# Interface-roughness momentum relaxation in a polar heterostructure

**Aim.** I want the momentum relaxation rate of a two-dimensional electron gas (2DEG) whose confining interface is rough. The gas lies in GaN at $z>0$, the AlGaN barrier fills $z<0$, and the mean interface is the plane $z=0$.

## Premises and conventions

I use SI units. The electron charge is $-e$ with $e>0$, $\varepsilon$ is the absolute static permittivity, and $n$ is the sheet density. My premises are:

1. One parabolic, isotropic, spin-degenerate subband is occupied at zero temperature. The mass $m$ and the permittivity $\varepsilon$ are the same on both sides.
2. The GaN holds no space charge besides the electrons, and the field vanishes deep inside it.
3. The roughness $\Delta(\mathbf r)$ moves the conduction-band step. The polarisation sheet charge stays at the mean plane.
4. The scattering is elastic and weak, so I keep the first order in $\Delta$ in the matrix element and use Fermi's golden rule. After that linearisation I take the barrier height $V_0$ to be large, so that the probability of finding an electron in the barrier vanishes.
5. The roughness has zero mean and a Gaussian correlation with rms height $D$ and correlation length $L$:
$$\langle\Delta(\mathbf r)\Delta(\mathbf r')\rangle=D^2e^{-|\mathbf r-\mathbf r'|^2/L^2}.$$
6. For screening, the 2DEG is a sheet of zero thickness with linear static response.

## Step 1: from a moved step to a mean field

The band step is $V_0\Theta(\Delta-z)$. To first order in $\Delta$, its change is $V_0\,\Delta(\mathbf r)\,\delta(z)$. With a real, normalised subband function $\chi(z)$, the in-plane perturbation is therefore
$$U(\mathbf r)=V_0\,\chi(0)^2\,\Delta(\mathbf r).$$

The product $V_0\chi(0)^2$ follows from force balance. In a bound eigenstate $\langle[p_z,H]\rangle=0$, so the mean slope of the total potential energy is zero. The step contributes $-V_0\delta(z)$ to that slope. If $W(z)$ is the electrostatic potential energy, then
$$V_0\chi(0)^2=\int\chi^2\,W'(z)\,dz .$$
The slope $W'$ is bounded in the barrier, so the part from $z<0$ vanishes in the high-barrier limit.

For $z>0$, Poisson's equation reads $W''=-(e^2n/\varepsilon)\chi^2$. With $W'(\infty)=0$ it gives
$$W'(z)=\frac{e^2n}{\varepsilon}P(z),\qquad P(z)=\int_z^\infty\chi(z')^2dz'.$$
Since $P'=-\chi^2$, $P(0)=1$ and $P(\infty)=0$,
$$\int_0^\infty\chi^2P\,dz=-\int_0^\infty PP'\,dz=\frac12 .$$
The shape of $\chi$ drops out, and I get
$$U(\mathbf r)=eF\,\Delta(\mathbf r),\qquad F=\frac{en}{2\varepsilon}.$$
This $F$ is half the field at the GaN side of the interface, because it is averaged over the electrons.

## Step 2: roughness spectrum

For a sample of area $A$, define $\Delta_{\mathbf q}=\int\Delta(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^2r$. The correlation depends on the separation alone, so $\langle|\Delta_{\mathbf q}|^2\rangle=A\,S(q)$, up to edge terms that drop out per unit area for large $A$. The Gaussian integral factorises in Cartesian coordinates:
$$S(q)=D^2\int e^{-r^2/L^2}e^{-i\mathbf q\cdot\mathbf r}d^2r=\pi D^2L^2e^{-q^2L^2/4}.$$

## Step 3: screening

Elastic scattering through an angle $\theta$ on the Fermi circle transfers
$$q=2k_F\sin(\theta/2)\le 2k_F,\qquad k_F=\sqrt{2\pi n}.$$
In this range the zero-temperature Lindhard response of a 2DEG equals its density of states $m/(\pi\hbar^2)$. A total potential energy $U_t$ thus induces the density
$$\delta n_q=-\frac{m}{\pi\hbar^2}U_t(q).$$

Off the sheet, the induced potential obeys Laplace's equation and decays as $e^{-q|z|}$. Gauss's law fixes the jump of its slope: $2qU_{\rm ind}=e^2\delta n_q/\varepsilon$. Hence
$$U_t=U+U_{\rm ind}=U-\frac{q_{TF}}{q}U_t,\qquad q_{TF}=\frac{me^2}{2\pi\varepsilon\hbar^2},$$
and solving for $U_t$ gives
$$U_t(q)=\frac{U(q)}{1+q_{TF}/q}.$$

## Step 4: relaxation rate

In a weak uniform electric field, the change of the distribution on the Fermi circle varies as $\cos\varphi$, where $\varphi$ is the angle from the field axis. Scattering to $\varphi+\theta$ brings in
$$\cos(\varphi+\theta)=\cos\varphi\cos\theta-\sin\varphi\sin\theta .$$
The roughness-averaged transition rate is even in $\theta$, so the sine term integrates to zero. Out-scattering minus in-scattering leaves the weight $1-\cos\theta$.

With plane waves normalised to $A$, the averaged squared matrix element is $(eF)^2S(q)/[A(1+q_{TF}/q)^2]$. Replacing the sum over final states by $A\int d^2k'/(2\pi)^2$ cancels the area:
$$\frac1\tau=\frac{2\pi}{\hbar}\int\frac{d^2k'}{(2\pi)^2}\,\frac{(eF)^2S(q)}{(1+q_{TF}/q)^2}(1-\cos\theta)\,\delta(E_{k'}-E_F).$$
Spin is conserved, so there is no spin factor in the final states. From $E=\hbar^2k^2/(2m)$ I have $k'dk'=(m/\hbar^2)dE$. The energy integral is then immediate. Folding the angle onto $0\le\theta\le\pi$ gives a factor 2:
$$\frac1\tau=\frac{mD^2L^2(eF)^2}{\hbar^3}\int_0^\pi\frac{(1-\cos\theta)\,e^{-k_F^2L^2\sin^2(\theta/2)}}{(1+q_{TF}/q)^2}\,d\theta .$$

Now I set $u=\sin(\theta/2)$ and $s=q_{TF}/(2k_F)$. Then
$$1-\cos\theta=2u^2,\qquad d\theta=\frac{2\,du}{\sqrt{1-u^2}},\qquad \frac1{(1+q_{TF}/q)^2}=\frac{u^2}{(u+s)^2}.$$
The two factors 2 make 4, which cancels the 4 in $(eF)^2=e^4n^2/(4\varepsilon^2)$. The result is

$$\boxed{\frac1\tau=\frac{mD^2L^2e^4n^2}{\varepsilon^2\hbar^3}\,J,\qquad J=\int_0^1\frac{u^4e^{-k_F^2L^2u^2}}{(u+s)^2\sqrt{1-u^2}}\,du}$$

The integral $J$ is dimensionless. The prefactor is a rate, because $e^2n/\varepsilon$ is a force.

## Step 5: the unscreened bound

I can check the integral at $s=0$. With $u=\sin\phi$ and $b=k_F^2L^2$,
$$J_0=\int_0^{\pi/2}\sin^2\phi\,e^{-b\sin^2\phi}d\phi=-\frac{d}{db}\left[\frac{\pi}{2}e^{-b/2}I_0(b/2)\right]=\frac{\pi}{4}e^{-b/2}\left[I_0(b/2)-I_1(b/2)\right],$$
where $I_0$ and $I_1$ are modified Bessel functions. For $s>0$ the factor $u^2/(u+s)^2$ is below 1 throughout the integral, so $J<J_0$. Screening lowers the rate at fixed $n$, $D$ and $L$.

## Numerical illustration: AlGaN/GaN

I take $n=$ 3 × 10¹² cm$^{-2}$. For the permittivity I use the compiled room-temperature value $\varepsilon/\varepsilon_0=$ 10.4 for wurtzite GaN parallel to the $c$ axis (Ioffe Institute). The model applies it in all directions, in both layers and at zero temperature.

The remaining parameters are assumed: a mass of 0.2 $m_e$, a monolayer step height of 0.25 nm, which I set equal to the rms height $D$, and a correlation length $L=$ 2 nm.

| Quantity | Value |
|---|---|
| $k_F$ | 0.434 nm$^{-1}$ |
| $q_{TF}$ | 0.727 nm$^{-1}$ |
| $k_FL$ | 0.868 |
| $s$ | 0.837 |
| Mean field $F$ | 2.61 × 10⁷ V/m |
| $J$ | 0.109 |
| $J_0$ (unscreened) | 0.455 |

The boxed formula then gives
$1/\tau=$ 2.96 × 10¹¹ s$^{-1}$, or $\tau=$ 3.37 × 10⁻¹² s.

The relaxation-time solution of the Boltzmann equation gives the mobility $\mu=e\tau/m$. With roughness as the sole scattering process, the model has

**$\mu=$ 2.97 × 10⁴ cm$^2$/(V s).**

This is the mobility of the model with the assumed mass, step height and correlation length. At fixed $L$ and $n$ it varies as $D^{-2}$, so doubling the rms height divides it by 4.

The mobility passes through a minimum as $L$ grows, at a correlation length somewhat above the 2 nm of the example. The plot shows $\mu$ against $L$ with and without screening, at fixed $n=$ 3 × 10¹² cm$^{-2}$, $D=$ 0.25 nm and $m=$ 0.2 $m_e$. Screening raises the mobility over the whole range shown, and most strongly at large $L$, where small $q$ dominates the scattering.

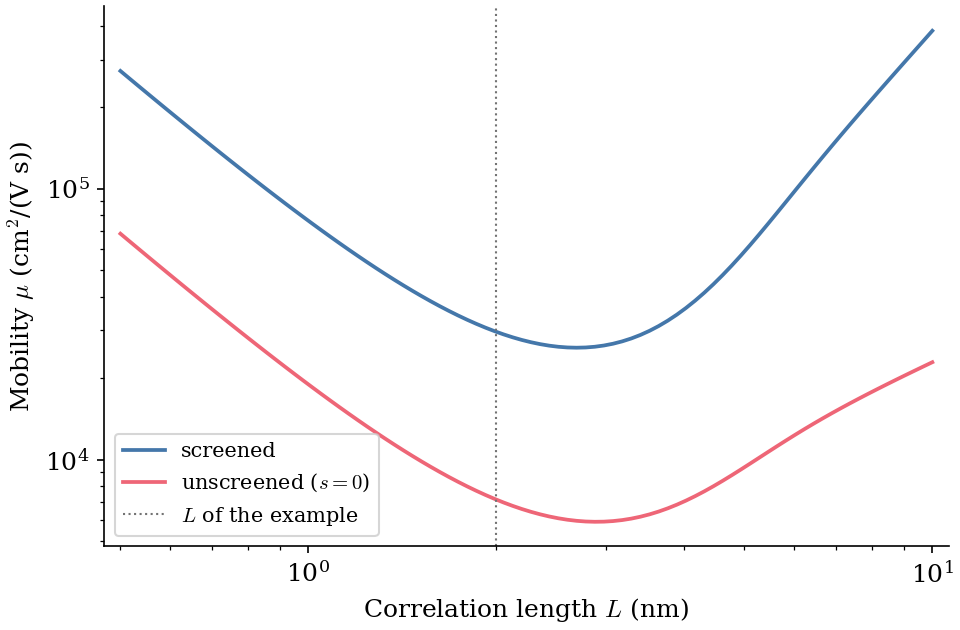

